\section*{Magic collection angle for anisotropic near-edge structure}

The near-edge signal of a uniaxial crystal generally changes when the crystal is tilted, because the crystal responds differently to fields along and across its axis, and the collected signal generally weights the directions along and across the beam unequally. The fast electron excites core electrons both along its path and across it. A circular collection aperture sets the ratio of the two contributions. At one semi-angle $b$ the weight along the beam equals the weight of each of two perpendicular directions across it, and the signal per atom is the same for every tilt. With $v$ the speed of the fast electron, $p$ its momentum and $E$ the energy loss, this semi-angle satisfies
\begin{equation}
\ln(1+x)=\left(3-\frac{2v^2}{c^2}\right)\frac{x}{1+x},\qquad
x=\frac{b^2}{\theta_E^2\,(1-v^2/c^2)},\qquad
\theta_E=\frac{E}{pv},
\label{eq:result}
\end{equation}
with $x>0$. The derivation finds the field of the fast electron, then the transition probability, then its integral over the aperture.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The illumination is parallel: the incident electron (the probe) is one plane wave travelling along $z$. The aperture is a circular disc centred on $z$, with semi-angle $b$.
\item Each probe electron scatters once, inelastically, and is not scattered elastically. The interaction is treated to first order.
\item The energy loss $E=\hbar\omega$ is small compared with the kinetic energy, and scattering angles are small. To leading order, the probe has the same velocity $\mathbf v=v\hat{\mathbf z}$ and the same wave number $k=p/\hbar$ before and after the loss. Its spin is left out.
\item The fields between probe and target are vacuum fields.
\item A target electron has the Hamiltonian $H_0=\mathbf P^2/2m+V(\mathbf r)$ with a local potential $V$ and no spin--orbit term. Its position $\mathbf r$ is measured from the nucleus of the excited atom.
\item The dipole limit holds: the core orbital is small compared with $1/q$, where $\hbar\mathbf q$ is the momentum given to the target.
\item Excitations of core electrons on different atoms lead to different final states, so their probabilities add.
\end{enumerate}

SI units are used and $e>0$, so that every electron has charge $-e$. Waves vary as $\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$. Two abbreviations are used throughout:
\begin{equation}
\beta=\frac vc,\qquad g=1-\beta^2 .
\end{equation}
The letter $b$ is the collection semi-angle and $\beta$ is a speed ratio. The signal means the signal per atom at fixed loss $E$ and fixed incident dose, so the change of path length through a tilted foil is not part of it.

\subsection*{Step 1: the field of the probe}

When the probe passes from wave vector $\mathbf k$ to $\mathbf k-\mathbf q$, the product of its initial wave and its conjugated final wave is a charge-density wave with amplitude $\rho_q$. By premise 3 the current amplitude is $\mathbf j_q=\mathbf v\rho_q$, and $\rho_q$ does not depend on the scattering angle. Charge conservation requires $\mathbf q\cdot\mathbf j_q=\omega\rho_q$, hence
\begin{equation}
\mathbf q\cdot\mathbf v=\omega
\quad\Longrightarrow\quad
q_z=\frac{\omega}{v}=\frac{E}{\hbar v}.
\label{eq:qz}
\end{equation}
The longitudinal component of $\mathbf q$ is therefore fixed by the energy loss. The transverse component $\mathbf q_\perp$ is fixed by the scattering direction.

In the Lorenz gauge the scalar and vector potentials obey separate wave equations. For a plane wave these become algebraic:
\begin{equation}
\left(q^2-\frac{\omega^2}{c^2}\right)\Phi_q=\frac{\rho_q}{\varepsilon_0},
\qquad
\left(q^2-\frac{\omega^2}{c^2}\right)\mathbf A_q=\frac{\mathbf v\rho_q}{\varepsilon_0c^2}.
\end{equation}
Dividing the second by the first gives
\begin{equation}
\mathbf A_q=\frac{\mathbf v}{c^2}\,\Phi_q .
\label{eq:A}
\end{equation}
The gauge condition $\mathbf q\cdot\mathbf A_q=\omega\Phi_q/c^2$ is satisfied because of \eqref{eq:qz}. With $\omega=vq_z$, the bracket becomes
\begin{equation}
q^2-\frac{\omega^2}{c^2}=q_\perp^2+q_z^2-\beta^2q_z^2=q_\perp^2+g\,q_z^2 .
\label{eq:denominator}
\end{equation}

\subsection*{Step 2: the dipole transition amplitude}

Minimal coupling replaces $\mathbf P$ by $\mathbf P+e\mathbf A$ and adds the potential energy $-e\Phi$. To first order in the fields, the perturbation is $-e\Phi+(e/m)\mathbf A\cdot\mathbf P$. In the Lorenz gauge $\mathbf A$ need not commute with $\mathbf P$, but to the order needed here $\mathbf A$ is uniform over the core orbital, so the ordering does not matter.

For the scalar part, expand $e^{i\mathbf q\cdot\mathbf r}=1+i\mathbf q\cdot\mathbf r+\dots$. The constant term gives zero because the initial state $|i\rangle$ and final state $|f\rangle$ are orthogonal. The first contribution is
\begin{equation}
M_{\Phi}=-ie\,\Phi_q\,\mathbf q\cdot\mathbf r_{fi},
\qquad
\mathbf r_{fi}=\langle f|\mathbf r|i\rangle .
\end{equation}

The vector part needs the matrix element of $\mathbf P$. Since $V$ is local, it commutes with $\mathbf r$, and
\begin{equation}
[\mathbf r,H_0]=\frac{i\hbar}{m}\mathbf P .
\end{equation}
Take this between $\langle f|$ and $|i\rangle$. The left side gives $(E_i-E_f)\mathbf r_{fi}=-\hbar\omega\,\mathbf r_{fi}$, so that
\begin{equation}
\mathbf P_{fi}=im\omega\,\mathbf r_{fi}.
\label{eq:momentum}
\end{equation}
Using \eqref{eq:A}, the vector part is $M_A=ie\omega\Phi_q\,\mathbf v\cdot\mathbf r_{fi}/c^2$. The two parts add to
\begin{equation}
M_{fi}=-ie\,\Phi_q\,\mathbf Q\cdot\mathbf r_{fi},
\qquad
\mathbf Q=\mathbf q-\frac{\omega\mathbf v}{c^2}.
\label{eq:amplitude}
\end{equation}
The vector $\mathbf v$ has a $z$ component alone. Hence the transverse part of $\mathbf q$ is unchanged, while the longitudinal part becomes
\begin{equation}
Q_z=q_z-\frac{v^2}{c^2}q_z=g\,q_z .
\label{eq:Qz}
\end{equation}
This has a direct meaning. The electric field amplitude is $-i\mathbf q\Phi_q+i\omega\mathbf A_q=-i\Phi_q\mathbf Q$, so $\mathbf Q$ points along the electric field that drives the transition. The vector potential reduces the longitudinal field by the factor $g$.

\subsection*{Step 3: the angular distribution}

Write the scattering angle as $\theta$ and the azimuth as $\phi$. For small angles $q_\perp=k\theta$, and \eqref{eq:qz} gives $q_z=k\theta_E$ with $\theta_E=E/(\hbar kv)=E/(pv)$. Define the angular vector
\begin{equation}
\mathbf u=\frac{\mathbf Q}{k}=(\theta\cos\phi,\ \theta\sin\phi,\ g\theta_E).
\label{eq:u}
\end{equation}
Fermi's golden rule makes the probability proportional to $|M_{fi}|^2$. The potential $\Phi_q$ contributes the inverse square of \eqref{eq:denominator}. Final probe waves with different directions are orthogonal, so their probabilities add, and the number of them in an element of solid angle is proportional to $\theta\,d\theta\,d\phi$. The collected signal is therefore
\begin{equation}
I=C\int_0^b\theta\,d\theta\int_0^{2\pi}d\phi\,
\frac{\sum_{ij}u_iS_{ij}u_j}{(\theta^2+g\theta_E^2)^2}.
\label{eq:signal}
\end{equation}
The factor $C$ does not depend on the crystal orientation or on the scattering angle. The tensor $S_{ij}$ contains the target properties at loss $E$: it is the sum of $r_{fi,i}^{*}\,r_{fi,j}$ over all core states, all final states at that loss and all equivalent atoms, divided by the number of atoms. Because $\mathbf u$ is real, the real symmetric part of $S$ alone contributes, and $S$ denotes that part from here on.

\subsection*{Step 4: the tensor of a uniaxial crystal}

Let the crystal have a rotation $R$ by $2\pi/3$ about the unit vector $\mathbf n$ among the rotation parts of its symmetry operations. The sum over equivalent atoms is unchanged by the symmetry operations, so $S$ commutes with $R$.

The real vectors left unchanged by $R$ are the multiples of $\mathbf n$. Since $RS\mathbf n=SR\mathbf n=S\mathbf n$, the vector $S\mathbf n$ is one of them, and $\mathbf n$ is an eigenvector of $S$. In the plane normal to $\mathbf n$, two different eigenvalues of $S$ would give two real eigenlines, each mapped to itself by $R$. A rotation by $2\pi/3$ maps no line of that plane to itself, so the two eigenvalues are equal. Thus
\begin{equation}
S_{ij}=S_\perp\delta_{ij}+(S_\parallel-S_\perp)\,n_in_j ,
\label{eq:uniaxial}
\end{equation}
where $S_\parallel$ belongs to driving fields along $\mathbf n$ and $S_\perp$ to fields normal to it.

For 2H MoS$_2$ the compiled space group is $P6_3/mmc$ (arXiv:1605.07067). The $6_3$ operation contains a rotation by $\pi/3$ about the $c$ axis; applied twice, it supplies the required rotation by $2\pi/3$. Equation \eqref{eq:uniaxial} therefore holds for the sulfur signal, with $\mathbf n$ along $c$.

\subsection*{Step 5: integration over the aperture}

The orientation of the crystal enters through $S$, and the aperture enters through the products $u_iu_j$. These can be integrated before the crystal is specified. Over a full turn of $\phi$, the averages of $\cos\phi$, $\sin\phi$ and $\sin\phi\cos\phi$ are zero, and those of $\cos^2\phi$ and $\sin^2\phi$ are $1/2$. The aperture tensor is consequently diagonal:
\begin{equation}
\int_0^b\theta\,d\theta\int_0^{2\pi}d\phi\,
\frac{u_iu_j}{(\theta^2+g\theta_E^2)^2}
=\begin{pmatrix}T&0&0\\0&T&0\\0&0&L\end{pmatrix}_{ij},
\label{eq:aperture}
\end{equation}
with one transverse weight for each transverse direction and one longitudinal weight,
\begin{equation}
T=\pi\int_0^b\frac{\theta^3\,d\theta}{(\theta^2+g\theta_E^2)^2},
\qquad
L=2\pi g^2\theta_E^2\int_0^b\frac{\theta\,d\theta}{(\theta^2+g\theta_E^2)^2}.
\end{equation}
Substitute $t=\theta^2/(g\theta_E^2)$, for which $\theta\,d\theta=\tfrac12g\theta_E^2\,dt$. The upper limit becomes $x=b^2/(g\theta_E^2)$. In $T$ all powers of $g\theta_E^2$ cancel; in $L$ one factor $g$ remains:
\begin{align}
T&=\frac{\pi}{2}\int_0^x\frac{t\,dt}{(1+t)^2}
=\frac{\pi}{2}\left[\ln(1+x)-\frac{x}{1+x}\right],
\label{eq:T}\\
L&=\pi g\int_0^x\frac{dt}{(1+t)^2}
=\pi g\,\frac{x}{1+x}.
\label{eq:L}
\end{align}
The first integral follows from $t/(1+t)^2=1/(1+t)-1/(1+t)^2$.

Now let $\chi$ be the angle between the $c$ axis and the beam, so that $n_z=\cos\chi$ and $n_x^2+n_y^2=\sin^2\chi$. Contracting \eqref{eq:uniaxial} with \eqref{eq:aperture} gives
\begin{equation}
I(\chi)=C\left\{S_\perp(2T+L)+(S_\parallel-S_\perp)\left[T+(L-T)\cos^2\chi\right]\right\}.
\label{eq:tilt}
\end{equation}
All dependence on tilt is in the last term. For $S_\parallel\ne S_\perp$ it vanishes if and only if $L=T$.

\subsection*{Step 6: the magic condition and its root}

Insert \eqref{eq:T} and \eqref{eq:L} in $L=T$ and multiply by $2/\pi$:
\begin{equation}
2g\,\frac{x}{1+x}=\ln(1+x)-\frac{x}{1+x}.
\end{equation}
Collecting the fractions gives
\begin{equation}
\ln(1+x)=\kappa\,\frac{x}{1+x},
\qquad
\kappa=1+2g=3-\frac{2v^2}{c^2},
\label{eq:magic}
\end{equation}
which is \eqref{eq:result}. The value $x=0$ also solves this equation, but it describes a closed aperture. To count the other roots, define
\begin{equation}
F(x)=\ln(1+x)-\kappa\frac{x}{1+x},
\qquad
F'(x)=\frac{1+x-\kappa}{(1+x)^2}.
\end{equation}
For $0<v<c$ we have $1<\kappa<3$. Starting from $F(0)=0$, the function falls until $x=\kappa-1$ and rises afterwards without bound. There is thus exactly one positive root $x_m$, and it lies above $\kappa-1$.

The root has a closed form. Put $w=-\kappa/(1+x)$. Then $x/(1+x)=1+w/\kappa$, and \eqref{eq:magic} becomes $\ln(1+x)=\kappa+w$. Exponentiating and using $1+x=-\kappa/w$ gives
\begin{equation}
we^w=-\kappa e^{-\kappa}.
\end{equation}
One solution is $w=-\kappa$, which is $x=0$. The positive root has $1+x>\kappa$, hence $-1<w<0$, which selects the principal branch $W_0$ of the Lambert function:
\begin{equation}
x_m=-\frac{\kappa}{W_0(-\kappa e^{-\kappa})}-1,
\qquad
b_m=\theta_E\sqrt{g\,x_m}.
\label{eq:root}
\end{equation}

\subsection*{What the condition implies}

\textbf{The collected signal is the directional mean.} At $L=T$ the aperture tensor is $T$ times the unit matrix, and \eqref{eq:tilt} reduces to
\begin{equation}
I=C\,T\,(2S_\perp+S_\parallel)=3CT\,\frac{2S_\perp+S_\parallel}{3}.
\end{equation}
The magic angle contains neither $S_\perp$ nor $S_\parallel$, so it can be set without knowing the anisotropy.

\textbf{The side of the magic angle fixes the sign.} Equations \eqref{eq:T} and \eqref{eq:L} give $L-T=-\pi F(x)/2$. For $b<b_m$ the longitudinal weight exceeds each transverse weight; for $b>b_m$ it is smaller.

\textbf{The magic angle is proportional to the loss.} At fixed beam energy, $x_m$ and $g$ are constants and $\theta_E\propto E$, so $b_m\propto E$. An aperture matched at loss $E_0$ has $x=x_m(E_0/E)^2$ at another loss $E$. Above $E_0$ it lies on the side $L>T$, and orientation dependence returns.

\subsection*{Numerical illustration: sulfur L edge of MoS$_2$}

The beam voltage is $U=60$ kV. The loss at the sulfur L edge is represented by an assumed model value $E=170$ eV. The Lorentz factor $\gamma$ and the remaining beam quantities follow from
\begin{equation}
\gamma=1+\frac{eU}{mc^2},\qquad
\beta^2=1-\frac1{\gamma^2},\qquad
pv=\gamma mv^2 .
\end{equation}
The steps give:
\begin{enumerate}
\item $\gamma=1.117$, $\beta^2=0.199$ and $g=0.801$;
\item $pv=114$ keV, hence $\theta_E=1.50$ mrad;
\item $\kappa=2.60$, hence $x_m=9.54$ from \eqref{eq:root};
\item $b_m/\theta_E=2.76$, hence $b_m=4.13$ mrad.
\end{enumerate}

Setting $\beta=0$ in \eqref{eq:magic} and in $g$, while keeping the same $\theta_E$, would give $5.94$ mrad. The factors $g$ in the longitudinal field and in the denominator of \eqref{eq:signal} together thus lower the magic angle in this model by $30.5$\,\% at fixed $\theta_E$.

The small quantities behind the premises can be evaluated too. The ratio of loss to kinetic energy is $0.28$\,\%. With an assumed core radius $r_c=0.02$ nm, the dipole expansion parameter at the aperture edge, $kr_c\sqrt{b_m^2+\theta_E^2}$, is $0.11$.

To see the tilt dependence disappear, take an assumed anisotropy $S_\parallel/S_\perp=0.5$ and compare a tilt of $60^\circ$ with the $c$ axis along the beam. Equation \eqref{eq:tilt} gives:

\begin{center}
\begin{tabular}{lcc}
Aperture & $b$ (mrad) & $I(60^\circ)/I(0)$ \\
\hline
$b_m/2$ & 2.07 & 1.144 \\
$b_m$ & 4.13 & 1.000 \\
$2b_m$ & 8.26 & 0.931
\end{tabular}
\end{center}

The ratio passes from above one to below one as the aperture opens, as the sign of $L-T$ requires when $S_\parallel<S_\perp$. If the aperture stays at $b_m$ and the loss rises to an assumed $190$ eV, the weights become unequal, with $L/T=1.11$. For the model loss of $170$ eV at $60$ kV, the orientation-independent collection semi-angle is $b_m=4.13$ mrad.

At which collection semi-angle does the signal stop depending on the tilt? The plot shows $I(\chi)/I(0)$ from \eqref{eq:tilt} against $b$ for three tilts, with the beam voltage fixed at 60 kV, the loss at 170 eV and $S_\parallel/S_\perp=0.5$. All three curves pass through one at $b_m$; they lie above one for smaller apertures and below one for larger apertures, and at a given aperture the larger tilt deviates more.

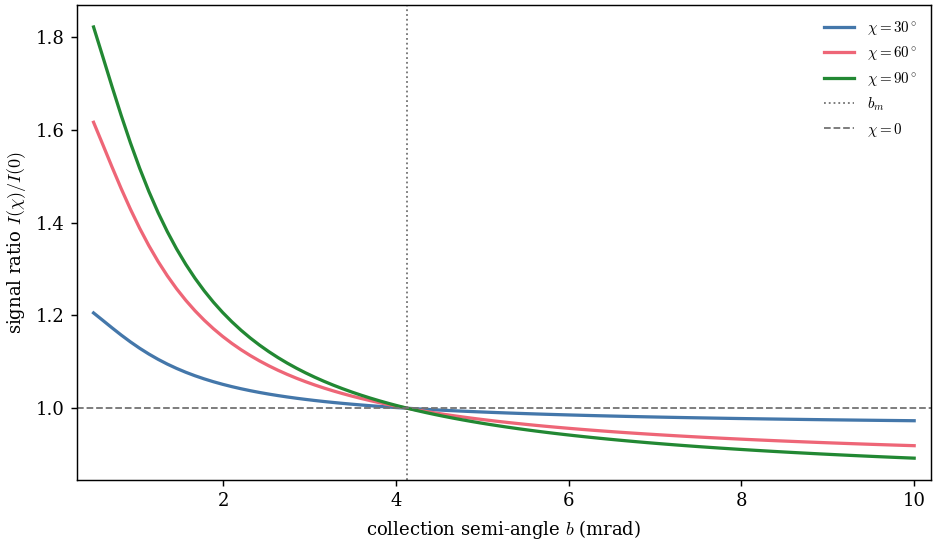

